\section*{Problem: a polar liquid between two silica walls}

Two oxidised silicon fins face each other across a planar trench. A model polar liquid, in the role of acetonitrile, fills the slit $0<z<h$ between the silica faces. Its molecules are rigid, neutral and carry fixed charges. The wall atoms are held in place and also carry fixed charges, so the liquid alone contributes to the fluctuations. The statistics are classical, the liquid contains no free charge, and its mean properties depend on $z$ alone.

\textbf{Conventions.} SI units are used, with $\mathbf D=\varepsilon_0\mathbf E+\mathbf P$, and every permittivity is relative to $\varepsilon_0$. For one configuration, $m_x(z)$ and $m_z(z)$ are the components of the liquid's dipole density, averaged over the plane at height $z$. The component $m_z$ is fixed by $dm_z/dz=-\rho$ and $m_z(0)=0$, where $\rho(z)$ is the plane-averaged charge density of the liquid. With lateral area $A$, the total moment is
\begin{equation}
M_a=A\int_0^h m_a(z)\,dz ,\qquad a=x,z .
\end{equation}
A deviation from the mean without applied field is written $\delta m=m-\langle m\rangle_0$.

\textbf{Data.} The temperature is $T=300$ K, the slit width $h=4$ nm and the lateral area $A=25$ nm$^2$. The model divides the liquid into two equal interfacial layers of assumed thickness $d=0.5$ nm and a core of thickness $h-2d$. The layer averages of the covariance $C_a=\langle\delta m_a\,\delta M_a\rangle_0$ have these assumed values:
\begin{itemize}
\item interfacial layers, parallel to the walls: $C_{\parallel,i}=60$ debye$^2$/nm$^3$;
\item core, parallel to the walls: $C_{\parallel,b}=115$ debye$^2$/nm$^3$;
\item interfacial layers, perpendicular to the walls: $C_{\perp,i}=2.5$ debye$^2$/nm$^3$.
\end{itemize}
The core is assumed to be uniform and isotropic, with one permittivity $\varepsilon_b$ for both directions.

\textbf{Tasks.}
\begin{enumerate}
\item Derive the permittivity profiles from the dipole fluctuations.
\item Find the permittivities of the layers.
\item Find the effective permittivity of the liquid in each direction.
\item An applied field changes the potential difference across the liquid by $\Delta U=20$ mV. Find how this change divides between the layers.
\item Find the slit width at which the perpendicular effective permittivity is half of $\varepsilon_b$.
\end{enumerate}

\section*{Solution}

\subsection*{Step 1. Which field is uniform?}

\textbf{Pause and predict.} A static field is applied along the walls, then across them. In each case, which of $E$ and $D$ has the same value at every $z$?

\textbf{Answer.} A static field has no curl, and its plane average varies with $z$ alone, so $dE_x/dz=0$. The applied part of $\mathbf D$ has no divergence inside the slit, so $dD_z/dz=0$. The natural control variable is therefore $E_x$ in the parallel case and $D_z$ in the perpendicular case.

\subsection*{Step 2. The response to a weak field}

Suppose that a control variable $f$ changes the energy of a configuration from $H_0$ to $H_0-fM$. The mean of $m$ is then
\begin{equation}
\langle m\rangle_f=\frac{\int m\,e^{-(H_0-fM)/kT}\,d\Gamma}{\int e^{-(H_0-fM)/kT}\,d\Gamma},
\end{equation}
where $d\Gamma$ runs over all configurations.

\textbf{Pause and predict.} Differentiate the quotient at $f=0$. Which two averages appear?

\textbf{Answer.} The numerator gives $\langle mM\rangle_0/kT$ and the denominator gives $-\langle m\rangle_0\langle M\rangle_0/kT$. Together they form a covariance:
\begin{equation}
\left.\frac{d\langle m\rangle_f}{df}\right|_{f=0}=\frac{\langle\delta m\,\delta M\rangle_0}{kT}.
\label{eq:response}
\end{equation}

\subsection*{Step 3. The parallel profile}

At a controlled field $E_x$ the coupling energy is $-M_xE_x$, so $f=E_x$. The parallel permittivity is defined by $d\langle m_x(z)\rangle/dE_x=\varepsilon_0[\varepsilon_\parallel(z)-1]$. Equation \eqref{eq:response} then gives
\begin{equation}
\varepsilon_\parallel(z)-1=\frac{\langle\delta m_x(z)\,\delta M_x\rangle_0}{\varepsilon_0kT},
\label{eq:par}
\end{equation}
with the average taken at $E_x=0$.

\subsection*{Step 4. The perpendicular profile}

Fixed charges on two plates outside the walls set $D_z=D$. Gauss's law gives the plane-averaged field of one configuration as $\varepsilon_0E_z=D-m_z+g$, where $g(z)$ is the fixed contribution of the wall charges. The corresponding field energy is
\begin{equation}
\frac{A}{2\varepsilon_0}\int (D-m_z+g)^2\,dz .
\end{equation}

\textbf{Pause and predict.} Expand the square. Which term contains both $D$ and the liquid's configuration?

\textbf{Answer.} It is the cross term $-(AD/\varepsilon_0)\int m_z\,dz=-M_zD/\varepsilon_0$. The terms without $D$ belong to $H_0$, and the remaining ones are the same for every configuration. The parts of the field that vary within a plane average to zero there, so they do not couple to the uniform $D$. Hence $f=D/\varepsilon_0$, and equation \eqref{eq:response} gives
\begin{equation}
\frac{d\langle m_z(z)\rangle}{dD}=\frac{\langle\delta m_z(z)\,\delta M_z\rangle_0}{\varepsilon_0kT}.
\end{equation}
The perpendicular permittivity is defined by $1/\varepsilon_\perp=\varepsilon_0\,d\langle E_z\rangle/dD$. Gauss's law turns the right-hand side into $1-d\langle m_z\rangle/dD$, so
\begin{equation}
1-\frac{1}{\varepsilon_\perp(z)}=\frac{\langle\delta m_z(z)\,\delta M_z\rangle_0}{\varepsilon_0kT},
\label{eq:perp}
\end{equation}
with the average taken at $D=0$.

\subsection*{Step 5. The layer permittivities}

Both profiles contain the scale $\varepsilon_0kT$. With $e$ the elementary charge, the factors are $\varepsilon_0=0.05526$ $e$/(V nm), $kT=0.02585$ $e$V and 1 debye $=0.02082$ $e$ nm. Therefore
\begin{equation}
\varepsilon_0kT=\frac{(0.05526\;e/(\mathrm{V\,nm}))\,(0.02585\;e\mathrm{V})}{(0.02082\;e\,\mathrm{nm}/\mathrm{debye})^2}
=3.296\ \mathrm{debye^2/nm^3}.
\end{equation}
Equation \eqref{eq:par} is linear in $\varepsilon_\parallel$, so a layer-averaged covariance gives the layer average of $\varepsilon_\parallel$:
\begin{align}
\varepsilon_{\parallel,i}&=1+\frac{60\ \mathrm{debye^2/nm^3}}{3.296\ \mathrm{debye^2/nm^3}}=19.2,\\
\varepsilon_b&=1+\frac{115\ \mathrm{debye^2/nm^3}}{3.296\ \mathrm{debye^2/nm^3}}=35.9.
\end{align}
Equation \eqref{eq:perp} is linear in $1/\varepsilon_\perp$. The quantity $\varepsilon_{\perp,i}$ is therefore defined as the inverse of the layer average of $1/\varepsilon_\perp$:
\begin{equation}
\varepsilon_{\perp,i}=\left[1-\frac{2.5\ \mathrm{debye^2/nm^3}}{3.296\ \mathrm{debye^2/nm^3}}\right]^{-1}=4.14.
\end{equation}

\textbf{Pause and predict.} The core permittivity came from the parallel covariance. Would the perpendicular covariance determine it equally well?

\textbf{Answer.} No. Equation \eqref{eq:perp} puts the perpendicular covariance of the core at
\begin{equation}
C_{\perp,b}=\varepsilon_0kT\left(1-\frac1{\varepsilon_b}\right)=3.204\ \mathrm{debye^2/nm^3},
\end{equation}
close to the value $\varepsilon_0kT$ at which $\varepsilon_\perp$ diverges. Differentiation of $\varepsilon=(1-C/\varepsilon_0kT)^{-1}$ gives
\begin{equation}
\frac{d\varepsilon}{\varepsilon}=(\varepsilon-1)\,\frac{dC}{C}.
\end{equation}
A small relative error of $C_{\perp,b}$ would thus be multiplied by $\varepsilon_b-1=34.9$. For the parallel covariance, equation \eqref{eq:par} gives the factor $(\varepsilon_b-1)/\varepsilon_b$, which is below 1.

\subsection*{Step 6. The effective permittivities}

\textbf{Pause and predict.} Replace the layered liquid by a uniform one of the same width. Which average of the profile must it reproduce in each direction?

\textbf{Answer.} In the parallel case all layers share $E_x$, and their displacements average. The result is the mean of $\varepsilon_\parallel$:
\begin{equation}
\varepsilon_{\parallel,\mathrm{eff}}=\frac1h\int_0^h\varepsilon_\parallel\,dz=\frac{2d\,\varepsilon_{\parallel,i}+(h-2d)\,\varepsilon_b}{h}.
\end{equation}
With the numbers,
\begin{equation}
\varepsilon_{\parallel,\mathrm{eff}}=\frac{(1.00\ \mathrm{nm})(19.2)+(3.00\ \mathrm{nm})(35.9)}{4\ \mathrm{nm}}=31.7.
\end{equation}

In the perpendicular case all layers share the change $D$, and their potential differences add:
\begin{equation}
\Delta U=\frac{D}{\varepsilon_0}\int_0^h\frac{dz}{\varepsilon_\perp(z)} .
\end{equation}
Here $\Delta U$ is the integral of the field change over the slit. A uniform liquid would give $\Delta U=Dh/(\varepsilon_0\varepsilon_{\perp,\mathrm{eff}})$. Comparison yields
\begin{equation}
\frac{h}{\varepsilon_{\perp,\mathrm{eff}}}=\frac{2d}{\varepsilon_{\perp,i}}+\frac{h-2d}{\varepsilon_b}.
\label{eq:series}
\end{equation}
With the numbers,
\begin{equation}
\frac{h}{\varepsilon_{\perp,\mathrm{eff}}}=\frac{1.00\ \mathrm{nm}}{4.14}+\frac{3.00\ \mathrm{nm}}{35.9}=0.325\ \mathrm{nm},
\qquad
\varepsilon_{\perp,\mathrm{eff}}=12.3.
\end{equation}
An arithmetic mean of the same perpendicular values would give 28.0, which is too large because it adds displacements where potential differences must be added.

\textbf{Check by the total moment.} Integration of equation \eqref{eq:perp} over the volume of the slit gives
\begin{equation}
\langle(\delta M_z)^2\rangle_0=Ah\,\varepsilon_0kT\left(1-\frac1{\varepsilon_{\perp,\mathrm{eff}}}\right).
\end{equation}
The layer covariances give the left-hand side as
\begin{equation}
A\left[2d\,C_{\perp,i}+(h-2d)\,C_{\perp,b}\right]=302.8\ \mathrm{debye^2}.
\end{equation}
Inserted in the preceding equation, this variance returns $\varepsilon_{\perp,\mathrm{eff}}=12.3$.

\subsection*{Step 7. The division of the potential}

\textbf{Pause and predict.} The two interfacial layers fill 25\% of the width. Do they take a smaller or a larger share of $\Delta U$?

\textbf{Answer.} Since $D$ is common, each field change is $D/(\varepsilon_0\varepsilon)$ with $D=\varepsilon_0\varepsilon_{\perp,\mathrm{eff}}\Delta U/h$. The layer averages are
\begin{align}
\Delta E_i&=\frac{\varepsilon_{\perp,\mathrm{eff}}}{\varepsilon_{\perp,i}}\,\frac{\Delta U}{h}
=\frac{12.3}{4.14}\times\frac{20\ \mathrm{mV}}{4\ \mathrm{nm}}=14.9\ \mathrm{mV/nm},\\
\Delta E_b&=\frac{\varepsilon_{\perp,\mathrm{eff}}}{\varepsilon_b}\,\frac{\Delta U}{h}
=\frac{12.3}{35.9}\times\frac{20\ \mathrm{mV}}{4\ \mathrm{nm}}=1.71\ \mathrm{mV/nm}.
\end{align}
The interfacial layers together take $2d\,\Delta E_i=14.9$ mV, and the core takes $(h-2d)\,\Delta E_b=5.14$ mV. The interfacial share is 74.3\%, larger than the share of the width.

\subsection*{Step 8. The width for half the core value}

Let $h$ vary while $d$, $\varepsilon_{\perp,i}$ and $\varepsilon_b$ keep their values, with $h\ge 2d$. Equation \eqref{eq:series} can be rearranged as
\begin{equation}
\varepsilon_{\perp,\mathrm{eff}}=\frac{\varepsilon_b}{1+h^*/h},\qquad
h^*=2d\left(\frac{\varepsilon_b}{\varepsilon_{\perp,i}}-1\right).
\end{equation}

\textbf{Pause and predict.} At which $h$ is the denominator equal to 2?

\textbf{Answer.} At $h=h^*$, which for this model is
\begin{equation}
h^*=(1.00\ \mathrm{nm})\left(\frac{35.9}{4.14}-1\right)=7.67\ \mathrm{nm}.
\end{equation}
The slit of 4 nm is narrower than $h^*$, so its perpendicular effective permittivity lies below half of $\varepsilon_b$.

The plot below shows both effective permittivities against the slit width, with $d=0.5$ nm and all layer permittivities held fixed. The parallel value stays above half of $\varepsilon_b$ over the whole range, whereas the perpendicular one starts far below it and reaches it only at $h^*$. Even at 30 nm the perpendicular value is still clearly below $\varepsilon_b$, while the parallel one has nearly reached it.

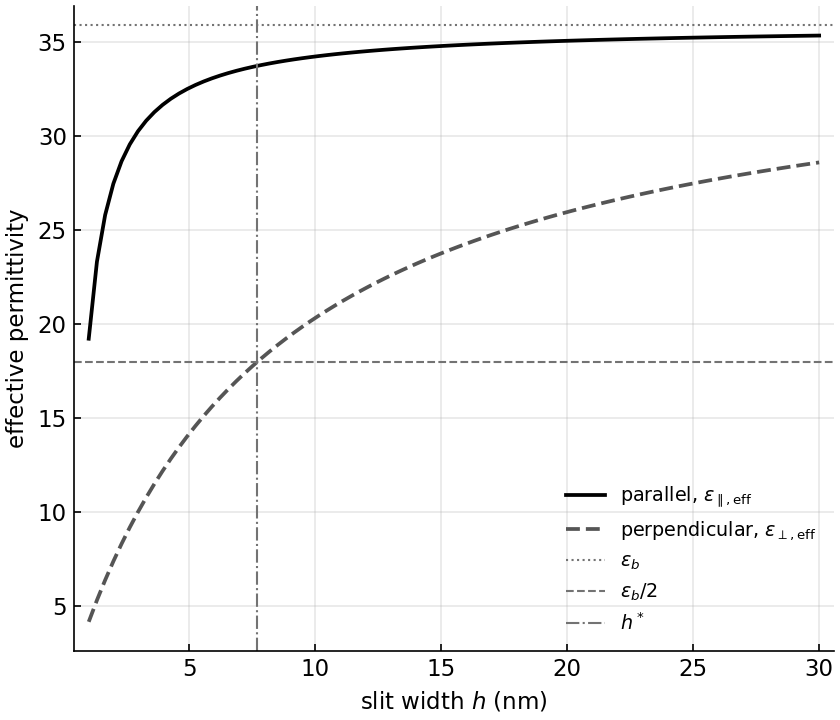

\subsection*{Result}

For the model liquid in the slit, $\varepsilon_{\parallel,\mathrm{eff}}=31.7$ and $\varepsilon_{\perp,\mathrm{eff}}=12.3$, with a core permittivity $\varepsilon_b=35.9$. The half-value width is $h^*=7.67$ nm.